**Student:** Why should a lossless, equally splitting three-guide coupler put its fringes 120° apart? Surely that depends on the design.

**Lecturer:** Solve one design first. Model three identical, lossless, single-mode silicon nitride guides at the corners of an equilateral triangle. Each pair has an assumed real coupling $\kappa$ = 20 mm⁻¹ at 1550 nm. Remove the common factor $e^{i(\beta z-\omega t)}$, let $|a_j|^2$ be the power in guide $j$, and take

$$\frac{d\mathbf a}{dz}=i\kappa(J-\mathbb 1)\,\mathbf a,$$

where $J$ is the all-ones matrix. Since $J^2=3J$, the solution is $\mathbf a(z)=U\mathbf a(0)$ with

$$U=e^{-i\kappa z}\left[\mathbb 1+\frac{e^{3i\kappa z}-1}{3}J\right].$$

The power fraction crossing to each neighbour is $\frac49\sin^2(3\kappa z/2)$. It first reaches $1/3$ at $L=2\pi/(9\kappa)$ = 34.9 µm. There, with $w=e^{2\pi i/3}$,

$$U=\frac{e^{-i\pi/18}}{\sqrt3}\begin{pmatrix}1&w&w\\w&1&w\\w&w&1\end{pmatrix}.$$

**Student:** And the fringes?

**Lecturer:** Feed inputs 1 and 2 with coherent amplitudes $\sqrt P$ and $\sqrt P e^{i\phi}$. For any $N\times N$ coupler with all $|U_{jk}|^2=1/N$, output $j$ carries

$$P_j=\frac{2P}{N}\left[1+\cos(\phi+\delta_j)\right],\qquad \zeta_j\equiv e^{i\delta_j}=N\,U_{j1}^*U_{j2}.$$

Our matrix gives $\delta_j=2\pi/3,\,-2\pi/3,\,0$. For $P$ = 1 mW and $\phi$ = 20°, the model's outputs are 0.156, 0.551 and 1.293 mW.

Three identical fringes peak in turn, 120° apart, when you plot the outputs against $\phi$ at the length $L$ with $P$ = 1 mW in each fed guide. Each swings between zero and $4P/3$, yet their sum stays at $2P$. The vertical line marks our example, $\phi$ = 20°.

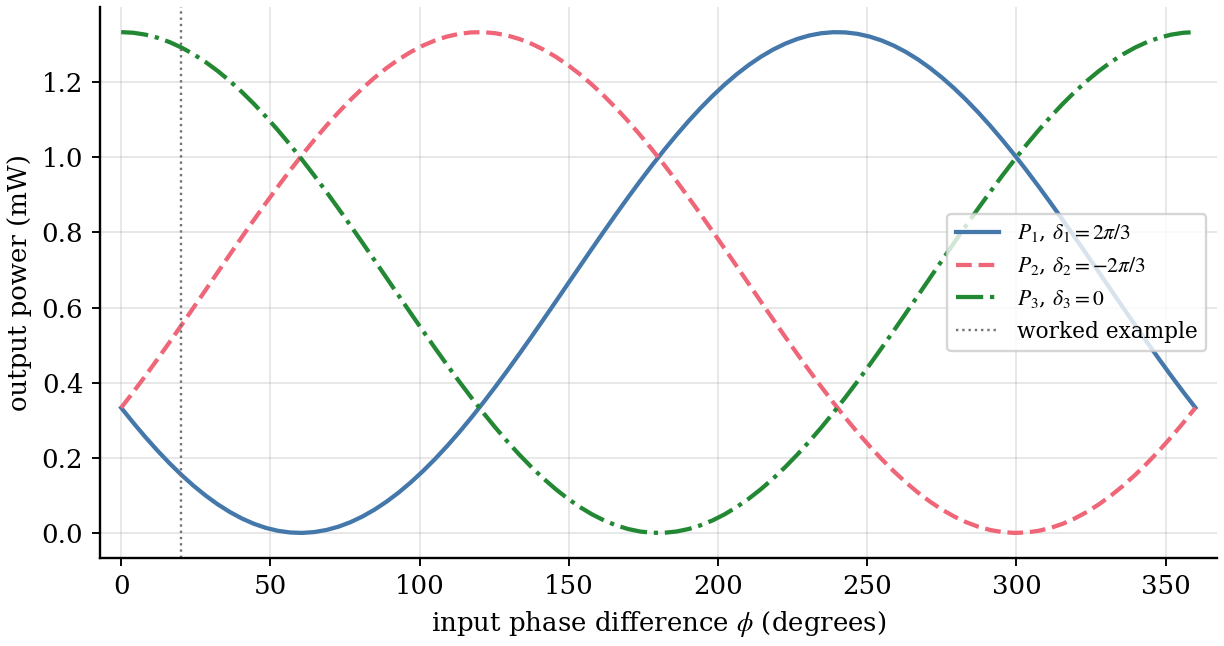

**Student:** But you built in threefold symmetry. You put that angle in by hand.

**Lecturer:** Then discard the geometry. Keep equal splitting, and require that all input power reaches the outputs, so that $U$ is unitary. Orthogonality of its columns says

$$\sum_j\zeta_j=0.$$

For $N=3$ this gives $|\zeta_1+\zeta_2|=|\zeta_3|=1$, hence $\cos(\delta_1-\delta_2)=-1/2$, and likewise for each pair. That is 120°.

Now choose port phases making the first row and column real and positive. The other columns of $\sqrt3\,U$ are orthogonal to $(1,1,1)$ and to each other, so one is $(1,w,w^2)$ and the other $(1,w^2,w)$. Up to port phases and relabelling, $U$ is the Fourier matrix $F_{jk}=w^{(j-1)(k-1)}/\sqrt3$. In our model, $DUD=e^{-i\pi/18}F$ with $D=\mathrm{diag}(1,w^2,w^2)$.

**Student:** Would losslessness alone be enough?

**Lecturer:** No. At $\kappa z=\pi/3$ our unitary matrix is proportional to the real matrix $\mathbb 1-\frac23J$, so its fringes are in phase or in antiphase.

**Student:** Fine. Then four equal outputs must be 90° apart.

**Lecturer:** Try it. Consider $\prod_{j=1}^4(x-\zeta_j)$. Its $x^3$ coefficient is $-\sum_j\zeta_j=0$. Because $1/\zeta_j=\zeta_j^*$, its $x$ coefficient is $-\left(\prod_j\zeta_j\right)\sum_j\zeta_j^*$, also zero. The polynomial is even, so its roots form two pairs of opposite sign. You always get two antiphase pairs of fringes.

**Student:** You used just two columns. The others might fix the angle between the pairs.

**Lecturer:** Here is a counterexample. With $u=e^{i\gamma}$,

$$U_4=\frac12\begin{pmatrix}1&1&1&1\\1&u&-1&-u\\1&-1&1&-1\\1&-u&-1&u\end{pmatrix}$$

is unitary and splits equally for every real $\gamma$. Its offsets are $0,\ \gamma,\ \pi,\ \gamma+\pi$, so

$$P_1-P_3=P\cos\phi,\qquad P_2-P_4=P\cos(\phi+\gamma).$$

With our earlier inputs, the first difference is 0.940 mW whatever $\gamma$ is. The second is 0.174 mW for an assumed $\gamma$ = 60°, but -0.342 mW for $\gamma=\pi/2$.

**Student:** So both couplers are lossless and split equally, yet just one gives quadrature.

**Lecturer:** Right. Those two premises fix a 120° hybrid. A 90° hybrid needs the further design condition $\cos\gamma=0$.